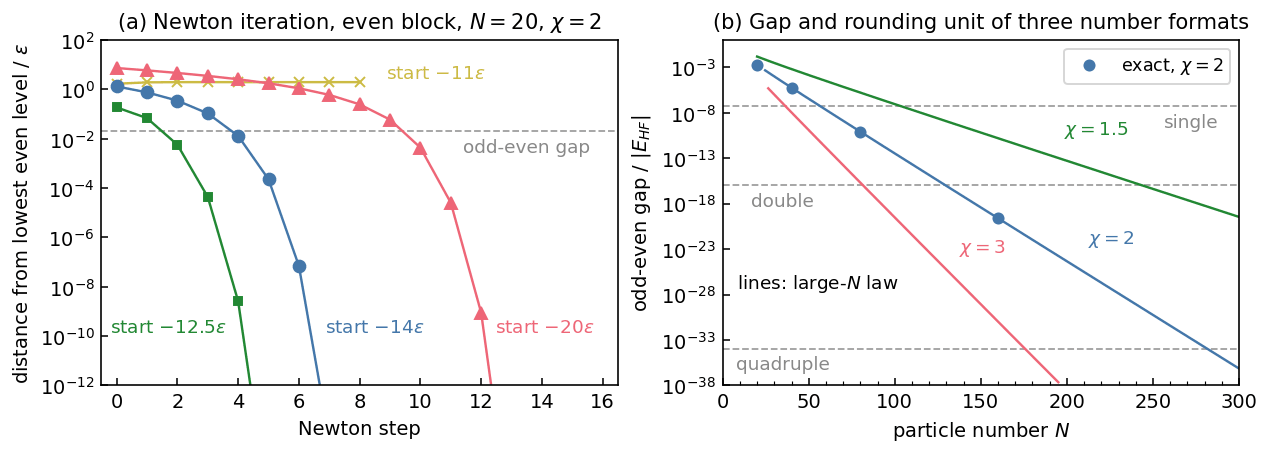

In the Lipkin–Meshkov–Glick model, $N$ fermions share two levels a distance $\epsilon$ apart, and an interaction of relative strength $\chi$ moves them between the levels in pairs. States with an even and an odd number of particles in the upper level therefore never mix, and each group can be solved separately.

You need the odd–even gap, the lowest odd energy minus the lowest even one, for $N=20$ and $\chi=2$, with an error below 1%. The odd energy is already known accurately. The even one comes from Newton's method, which you stop after a fixed number of steps. In panel (b), $E_{HF}$ is the Hartree–Fock energy, here $-12.5\epsilon$ and close to the exact energy. The dashed lines there show the relative rounding unit of each number format.

**Which setting do you choose?**

- **A.** Start at $-11\epsilon$, 8 steps, double precision
- **B.** Start at $-14\epsilon$, 6 steps, single precision
- **C.** Start at $-14\epsilon$, 4 steps, quadruple precision
- **D.** Start at $-20\epsilon$, 9 steps, double precision

**Answer: B.**

An error of 1% lies two decades below the dashed gap line in panel (a). The blue curve at step 6 is more than five decades below that line, so the iteration has converged far enough. Rounding is the other test. In single precision an energy near $12.5\epsilon$ is uncertain by roughly $12.5\epsilon\times 6\times10^{-8}\approx 8\times10^{-7}\epsilon$. The blue curve would level off around there, still far below the permitted error.

**Why the others fail**

- **A** converges, but to another level. The yellow crosses become flat at a distance of about $2\epsilon$ from the lowest even level: Newton's method has found the next even level up. Further steps or digits would leave it there.
- **C** stops too early. At step 4 the blue point is only just below the gap line, so the error is more than half the gap itself. Quadruple precision merely records this unfinished energy with more digits.
- **D** also stops too early. At step 9 the red triangle is still above the gap line. Since this start approaches the level from below, the even energy is too low and the computed gap comes out several times too large. Two more steps would have been enough, because near the level each step roughly squares the small error.

The choice of format depends on $N$. Follow the blue dots in panel (b) to $N=40$: the dot is now only about two decades above the "single" line, so rounding alone uses up the whole 1%. For that system, take double precision.